# Misfit relief and full relaxation by 60° dislocations on (001)

## Problem (20 marks)

A diamond-cubic film with relaxed lattice parameter $a_f$ lies on a diamond-cubic substrate with lattice parameter $a_s<a_f$. Their cube axes are parallel and the interface is (001). Misfit dislocations lie in the interface in two orthogonal arrays, one with lines along $[110]$ and one with lines along $[1\bar10]$. Their Burgers vectors are of type $\tfrac{a_f}{2}\langle 101\rangle$, inclined to the interface.

(a) Resolve the Burgers vectors along the line, across the line in the interface, and along the interface normal. (4 marks)

(b) Derive the mean film strain for a given set of dislocation spacings. (5 marks)

(c) Show that equal spacings $p$ relieve the strain $b/(2p)$ in every in-plane direction, and state what this requires of the Burgers vectors. (5 marks)

(d) Find the spacing for full relaxation, compare it with that for pure edge dislocations, and confirm it by counting lattice planes. (4 marks)

(e) Evaluate the result for a model of pure Ge on Si(001). (2 marks)

## Premises and conventions

1. The substrate is undistorted. The film strain is averaged over lengths that contain many dislocations, and all dislocations are straight and lie in the interface.
2. The misfit is referred to the substrate:
$$f=\frac{a_f-a_s}{a_s}>0 .$$
3. Burgers vectors are measured in the relaxed film lattice, so that $b=a_f/\sqrt2$. Their sign is chosen so that a Burgers vector gives the lattice step present on the substrate side and missing on the film side.
4. Let $v$ be an in-plane vector in the actual film. The matrix $G$ turns it into the vector $Gv$ made of the same lattice steps in the relaxed film. The strain matrix is
$$e=1-G .$$
For a film with uniform in-plane lattice parameter $a_\parallel$ this gives $G=a_f/a_\parallel$ and
$$e=\frac{a_\parallel-a_f}{a_\parallel},$$
which is negative in compression.
5. Full relaxation means $e\,v=0$ for every in-plane vector $v$.

The unit vectors across the lines are
$$n_1=\frac{[1\bar10]}{\sqrt2}\ \text{for lines along }[110],\qquad n_2=\frac{[110]}{\sqrt2}\ \text{for lines along }[1\bar10].$$
They are orthogonal and span the interface.

## Solution

### (a) Components of the Burgers vector

Take lines along $u_1=[110]/\sqrt2$ and the Burgers vector $\mathbf b=\tfrac{a_f}{2}[101]$. Its length is
$$|\mathbf b|=\frac{a_f}{2}\sqrt{1+0+1}=\frac{a_f}{\sqrt2}=b .$$

The three components follow from scalar products:
$$\mathbf b\cdot u_1=\frac{a_f}{2\sqrt2}=\frac b2,\qquad
\mathbf b\cdot n_1=\frac{a_f}{2\sqrt2}=\frac b2,\qquad
\mathbf b\cdot[001]=\frac{a_f}{2}=\frac{b}{\sqrt2}.$$

The first component gives $\cos\theta=1/2$, so the angle between Burgers vector and line is 60°. The squares add up to $b^2/4+b^2/4+b^2/2=b^2$, as they must.

The whole edge component has length $\sqrt{b^2/4+b^2/2}=\tfrac{\sqrt3}{2}b$. It is inclined to the interface, and its part in the interface is $b/2$.

A vector $\tfrac{a_f}{2}\langle101\rangle$ inclined to the interface has one nonzero in-plane index. Its component along $n_1$ is positive if the first index is $+1$ or the second is $-1$. This leaves four vectors for the first array:

| Burgers vector | along line $u_1$ | along $n_1$ | along $[001]$ | {111} plane containing line and vector |
|---|---|---|---|---|
| $\tfrac{a_f}{2}[101]$ | $+b/2$ | $+b/2$ | $+b/\sqrt2$ | $(1\bar1\bar1)$ |
| $\tfrac{a_f}{2}[10\bar1]$ | $+b/2$ | $+b/2$ | $-b/\sqrt2$ | $(1\bar11)$ |
| $\tfrac{a_f}{2}[0\bar11]$ | $-b/2$ | $+b/2$ | $+b/\sqrt2$ | $(1\bar1\bar1)$ |
| $\tfrac{a_f}{2}[0\bar1\bar1]$ | $-b/2$ | $+b/2$ | $-b/\sqrt2$ | $(1\bar11)$ |

A component $-b/2$ along the line corresponds to an angle of 120° with $u_1$, which is 60° with the reversed direction $-u_1$. All four are therefore 60° dislocations.

A quarter turn about $[001]$ carries $n_1$ into $n_2$. The four vectors for the second array are thus $\tfrac{a_f}{2}[10\,{\pm1}]$ and $\tfrac{a_f}{2}[01\,{\pm1}]$, each with component $+b/2$ along $n_2$.

### (b) Strain produced by the arrays

Compare the lattice steps on the two sides of the interface along the same in-plane vector $v$.

**Substrate side.** The substrate is undistorted. Its steps along $v$, when written as equal steps of the relaxed film lattice, add up to
$$\frac{a_f}{a_s}\,v=(1+f)\,v .$$

**Film side.** By the definition of $G$, the steps add up to $Gv$.

**Difference.** Without dislocations, the steps match one to one. With dislocations, the film side lacks the sum $B(v)$ of the Burgers vectors crossed by $v$:
$$Gv=(1+f)\,v-B(v).$$

Let array $k$ have spacing $p_k$ and mean Burgers vector $\bar{\mathbf b}_k$. The vector $v$ advances by $n_k\cdot v$ across its lines and crosses $(n_k\cdot v)/p_k$ of them on average. Hence
$$B(v)=\sum_{k=1}^{2}\bar{\mathbf b}_k\,\frac{n_k\cdot v}{p_k}.$$

Since $e\,v=v-Gv$, the strain is
$$e\,v=-f\,v+\sum_{k=1}^{2}\bar{\mathbf b}_k\,\frac{n_k\cdot v}{p_k}. \tag{1}$$

The normal strain along $n_1$ is $n_1\cdot e\,n_1$. Because $n_2\cdot n_1=0$, the second array drops out. Every vector of the first array has component $b/2$ along $n_1$, so any mixture of them gives
$$n_1\cdot e\,n_1=-f+\frac{b}{2p_1}.$$
The same argument with the indices exchanged gives
$$n_2\cdot e\,n_2=-f+\frac{b}{2p_2}. \tag{2}$$

Each array thus relieves the normal strain across its own lines. Two arrays are needed to relieve both directions.

### (c) Equal relief in every in-plane direction

Let the four Burgers vectors of each array occur in equal numbers. In the table, the components along the line cancel, and so do those along $[001]$. The means are
$$\bar{\mathbf b}_1=\frac b2\,n_1,\qquad \bar{\mathbf b}_2=\frac b2\,n_2 .$$

With $p_1=p_2=p$, equation (1) becomes
$$e\,v=-f\,v+\frac{b}{2p}\left[n_1(n_1\cdot v)+n_2(n_2\cdot v)\right].$$
The bracket is the expansion of $v$ in the orthonormal in-plane basis $n_1,n_2$, and therefore equals $v$. Thus
$$\boxed{\,e\,v=\left(-f+\frac{b}{2p}\right)v\,}\tag{3}$$
for every in-plane $v$. The coherent film has strain $-f$, and the arrays relieve $b/(2p)$ in each direction.

**Why the balance matters.** Suppose that both arrays contain equal numbers of $\tfrac{a_f}{2}[101]$ and $\tfrac{a_f}{2}[10\bar1]$ and no other vectors. Both means are then $\tfrac{a_f}{2}[100]$. Since $n_1+n_2=\sqrt2\,[100]$, equation (1) gives
$$e\,v=-f\,v+\frac bp\,[100]\,([100]\cdot v).$$
The relief is $b/p$ along $[100]$ and zero along $[010]$. At $p=b/(2f)$ the strains along these axes are $+f$ and $-f$. The normal strains along $n_1$ and $n_2$ vanish, as equation (2) requires, yet the film remains sheared. Equation (2) fixes the spacing, and cancellation of the components along the lines removes this shear.

**Strain referred to the relaxed film.** With $\varepsilon=(a_\parallel-a_f)/a_f$, premise 4 gives $\varepsilon=e/(1-e)$. The relief measured in $\varepsilon$ is
$$\Delta\varepsilon=\frac{1}{1+f-b/(2p)}-\frac{1}{1+f},$$
which equals $b/(2p)$ to first order in $f$ and $b/(2p)$. Both strain measures vanish at $a_\parallel=a_f$, so the spacing for full relaxation is the same for both.

### (d) Spacing for full relaxation

Setting the strain in equation (3) to zero gives
$$\boxed{\,p_{60}=\frac{b}{2f}=\frac{a_f}{2\sqrt2\,f}\,}\tag{4}$$

For pure edge dislocations with Burgers vectors in the interface, the vectors are $\tfrac{a_f}{2}[1\bar10]=b\,n_1$ and $\tfrac{a_f}{2}[110]=b\,n_2$. Equation (1) then gives $e\,v=(-f+b/p)\,v$, so that
$$p_{\text{edge}}=\frac bf=2\,p_{60}.$$
Full relaxation by 60° dislocations needs half the spacing, and hence twice the number of lines. If 60° dislocations have the spacing $p_{\text{edge}}$, equation (3) leaves the strain $-f+f/2=-f/2$.

**Check by counting planes.** The (2$\bar2$0) planes are normal to $n_1$. Their spacing is $d_f=a_f/\sqrt8=b/2$ in the relaxed film and $d_s=a_s/\sqrt8$ in the substrate. The component $b/2$ along $n_1$ means that each 60° dislocation removes one such plane from the film. Per unit length,
$$\frac{1}{d_\parallel}=\frac{1}{d_s}-\frac1p .$$
The strain of premise 4 is therefore
$$1-\frac{d_f}{d_\parallel}=1-\frac{d_f}{d_s}+\frac{d_f}{p}=-f+\frac{b}{2p},$$
in agreement with equation (3). At full relaxation $d_\parallel=d_f$, and the distance $p_{60}$ holds $1/f$ film planes and $1/f+1$ substrate planes.

### (e) Numerical illustration: a model of pure Ge on Si(001)

The model has an assumed substrate lattice parameter of 0.54 nm and an assumed misfit of 0.04. The results below belong to this model.

The relaxed film lattice parameter is $a_f=(1+f)a_s=$ 0.5616 nm, and the Burgers vector has length $b=a_f/\sqrt2=$ 0.397 nm. Equation (4) and its counterpart for edge dislocations give:

| Quantity | Value |
|---|---|
| Full-relaxation spacing, 60° dislocations | 4.96 nm |
| Full-relaxation spacing, pure edge dislocations | 9.93 nm |
| Strain left by 60° dislocations at the pure-edge spacing | −2 % |

Over one spacing $p_{60}$, 25 film planes face 26 substrate planes: one plane is missing per dislocation.

At equal spacing $p$, pure edge dislocations relieve twice as much strain as 60° dislocations. The mean in-plane film strain $e$ is plotted against $p$ for balanced arrays of each type, with $a_s=$ 0.54 nm and $f=$ 0.04 held fixed. The 60° curve reaches zero at 4.96 nm and the pure-edge curve already at 9.93 nm, where the 60° dislocations still leave a strain of −2 %.

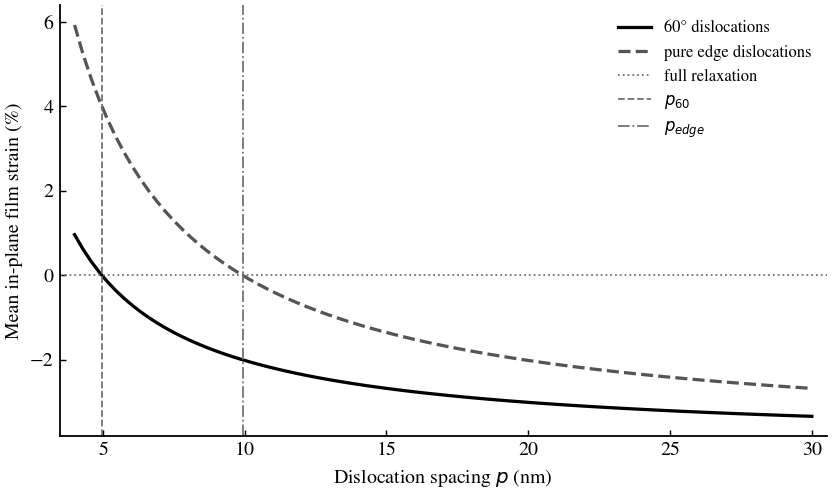

Each array contributes a line length $1/p_{60}$ per unit interface area. The two fully relaxing arrays together contain $2/p_{60}=$ 4.03 × 10⁶ cm of dislocation line per cm² of interface.